Dear colleague,

For your feed of 10 percent SiH₄ in H₂ at 900 K, the geometric distribution of higher silanes follows from a model with four species and two reactions. I solve that model first and then compare it with a chain of unlimited length.

**Premises**

I take a closed mixture of ideal gases at fixed temperature $T$ and total pressure $P$. The allowed reactions are the steps

$$\mathrm{Si}_n\mathrm{H}_{2n+2}+\mathrm{SiH_4}\rightleftharpoons \mathrm{Si}_{n+1}\mathrm{H}_{2n+4}+\mathrm{H_2},\qquad n=1,2,\dots$$

Partial equilibrium means here that these steps are equilibrated while every other reaction, including the deposition of solid silicon, is frozen. Isomers with the same $n$ count as one species. Every step has the same standard Gibbs energy $\Delta G^\circ$, referred to the ideal gases at a standard pressure $P^\circ$, and hence the same constant $K=\exp(-\Delta G^\circ/RT)$, with $R$ the gas constant.

Let $x_n$ be the mole fraction of the silane with $n$ silicon atoms, $x_{\mathrm H}$ that of H₂, and $f$ the SiH₄ fraction of the feed, with $0<f<1$. By total gaseous silicon I mean $S=\sum_n n x_n$, the number of silicon atoms per gas molecule. Each step turns two molecules into two and conserves silicon, so

$$x_{\mathrm H}+\sum_n x_n=1,\qquad S=f. \tag{1}$$

The number of hydrogen atoms per molecule is $2x_{\mathrm H}+\sum_n(2n+2)x_n=2+2S$, so the hydrogen balance adds no further condition.

**The three-silane model**

With SiH₄ and Si₂H₆ alone there is one ratio of successive silanes and nothing to compare it with. The shortest chain in which equal constants impose a relation therefore ends at Si₃H₈. If $u$ and $v$ are the extents of the first and second steps per mole of feed,

$$x_1=f-2u-v,\quad x_2=u-v,\quad x_3=v,\quad x_{\mathrm H}=1-f+u+v.$$

Each species has the chemical potential $\mu_i^\circ+RT\ln(x_iP/P^\circ)$. The Gibbs energy per mole of gas is then

$$\frac{G}{RT}=\text{const}+(u+v)\frac{\Delta G^\circ}{RT}+\ln\frac{P}{P^\circ}+\sum_i x_i\ln x_i ,$$

where the sum covers all four species. The pressure term contains neither $u$ nor $v$, so it cannot move the minimum. The last sum is strictly convex in $u$ and $v$, so a stationary point with positive mole fractions is the unique minimum. Setting the two derivatives to zero gives

$$\frac{x_2x_{\mathrm H}}{x_1^2}=K,\qquad \frac{x_3x_{\mathrm H}}{x_1x_2}=K. \tag{2}$$

Both equations fix a ratio of successive silanes to the same value:

$$x_2=x_1r,\qquad x_3=x_1r^2,\qquad r=\frac{Kx_1}{x_{\mathrm H}}. \tag{3}$$

This is the geometric distribution with three members. To find $r$ from the feed, insert (3) in (1):

$$x_1=\frac{f}{1+2r+3r^2},\qquad x_{\mathrm H}=1-x_1(1+r+r^2). \tag{4}$$

Multiplying $Kx_1=rx_{\mathrm H}$ by $f/x_1$ then leaves one equation,

$$Kf=(1-f)\,r+(2-f)\,r^2+(3-f)\,r^3. \tag{5}$$

Its right side rises monotonically from zero for $r>0$, so there is one positive root, which I call $r_3$. Write $a=3-f$, $b=2-f$, $c=1-f$ and

$$m=\frac{\sqrt{3ac-b^2}}{3a},\qquad q=\frac{2b^3-9abc}{27a^3}-\frac{Kf}{a}.$$

The radicand equals $5-8f+2f^2$ and is positive for $f\le 3/4$, which includes your feed. The shift $r=t-b/(3a)$ turns (5) into $t^3+3m^2t+q=0$. With $t=2m\sinh\theta$ this becomes $2m^3\sinh3\theta=-q$, so

$$r_3=-\frac{b}{3a}-2m\sinh\!\left[\frac13\operatorname{arsinh}\frac{q}{2m^3}\right]. \tag{6}$$

Equations (3), (4) and (6) give the whole composition in closed form, and none of them contains $P$.

**The unlimited chain**

Each further step adds a condition of the form (2), namely $x_{n+1}x_{\mathrm H}/(x_nx_1)=K$. Induction gives $x_n$, and for $r<1$ the geometric series and its derivative give the sums:

$$x_n=x_1r^{\,n-1},\qquad \sum_{n=1}^\infty x_n=\frac{x_1}{1-r},\qquad S=\frac{x_1}{(1-r)^2}. \tag{7}$$

This is the general statement. At fixed $T$, $x_1$ and $x_{\mathrm H}$, both $r$ and $S$ are independent of total pressure. To prescribe $x_1$ and $x_{\mathrm H}$ independently you need an inert diluent to make up the remainder, and the choice must satisfy $r<1$ and $x_{\mathrm H}+x_1/(1-r)\le1$. For $r\ge1$ the sums diverge and the distribution cannot be normalised.

For your undiluted feed, (1) and (7) give

$$x_1=f(1-r)^2,\qquad x_{\mathrm H}=1-f+fr,$$

and the definition of $r$ becomes

$$Kf=\frac{r(1-f+fr)}{(1-r)^2}=\sum_{n=1}^\infty(n-f)\,r^n. \tag{8}$$

Clearing the denominator gives a quadratic, whose root between 0 and 1 is

$$r_\infty=\frac{2Kf}{1-f+2Kf+\sqrt{(1-f)^2+4Kf}}. \tag{9}$$

The denominator exceeds the numerator, so the closed mixture meets the condition $r<1$ at every finite $K$.

**Comparison**

Equation (5) is (8) cut off after three terms. The omitted terms are positive, so the short chain needs a larger ratio to reach the same $Kf$: $r_3>r_\infty$. Setting $r=1$ in (5) shows that $r_3$ reaches 1 at $K=6/f-3$, which is 57 for your feed. Beyond that value Si₃H₈ is the most abundant silane of the short chain, whereas the unlimited distribution still decreases with $n$.

The ratio $r$ of successive silanes is plotted against $K$ for your feed, $f$ = 0.1, from (6) for the short chain and from (9) for the unlimited one. The two curves nearly coincide at small $K$ and separate as $K$ grows: $r_3$ crosses 1 at $K$ = 57 and keeps rising, while $r_\infty$ approaches 1 from below.

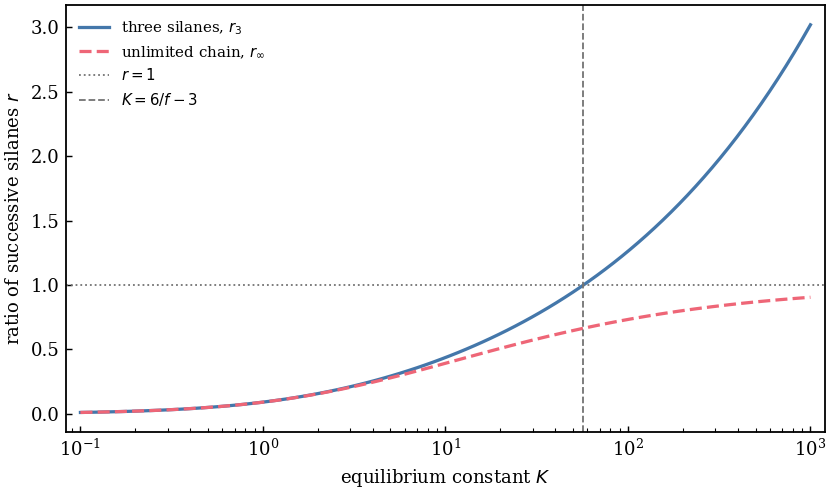

The two expressions for total silicon are related by

$$x_1(1+2r+3r^2)=\frac{x_1}{(1-r)^2}\,(1-w),\qquad w=4r^3-3r^4. \tag{10}$$

Thus $w$, evaluated at $r_\infty$, is the fraction of the silicon that the unlimited chain holds in molecules beyond Si₃H₈.

For numbers I assume two values of $\Delta G^\circ$ at 900 K, so the results belong to the model and are not data on real silanes. Case A has an assumed 10 kJ/mol, giving $K$ = 0.263. Case B has an assumed −20 kJ/mol, giving $K$ = 14.5.

| Quantity | A, three silanes | A, unlimited | B, three silanes | B, unlimited |
|---|---|---|---|---|
| $r$ | 0.027533 | 0.027530 | 0.531 | 0.455 |
| $x_1$ | 0.094577 | 0.094570 | 0.0344 | 0.0297 |
| $x_2$ | 0.0026039 | 0.0026035 | 0.0183 | 0.0135 |
| $x_3$ | 7.1693 × 10⁻⁵ | 7.1676 × 10⁻⁵ | 0.00970 | 0.00615 |
| $x_4$ | absent | 1.9732 × 10⁻⁶ | absent | 0.00280 |
| $x_{\mathrm H}$ | 0.90275 | 0.90275 | 0.938 | 0.945 |

In case A, $w$ = 8.17 × 10⁻⁵, and the two chains agree on $x_1$, $x_2$ and $x_3$ to better than one part in a thousand. In case B the unlimited chain holds 24.8 percent of its silicon beyond Si₃H₈, and $r_3$ exceeds $r_\infty$ by 16.7 percent. All four columns are geometric: cutting the chain changes the values of $r$ and $x_1$ but preserves the constant ratio.

**Consequences for your measurement**

A change of pressure leaves every entry of the table unchanged, while the number density of silicon atoms, $SP/(k_BT)$ with $k_B$ the Boltzmann constant, is proportional to $P$. It is 8.05 × 10¹⁵ cm⁻³ at 1 kPa and 8.05 × 10¹⁷ cm⁻³ at 100 kPa.

If the first two steps had different constants $K_1$ and $K_2$, dividing the two conditions in (2) would give

$$\frac{x_1x_3}{x_2^2}=\frac{K_2}{K_1}.$$

Under the remaining premises, three silane mole fractions therefore test the equality of these two constants without a measurement of hydrogen or pressure. If all steps share one $K$, then $r=x_2/x_1$, and (7) gives the total gaseous silicon of the unlimited chain from its first two members:

$$S=\frac{x_1^3}{(x_1-x_2)^2}.$$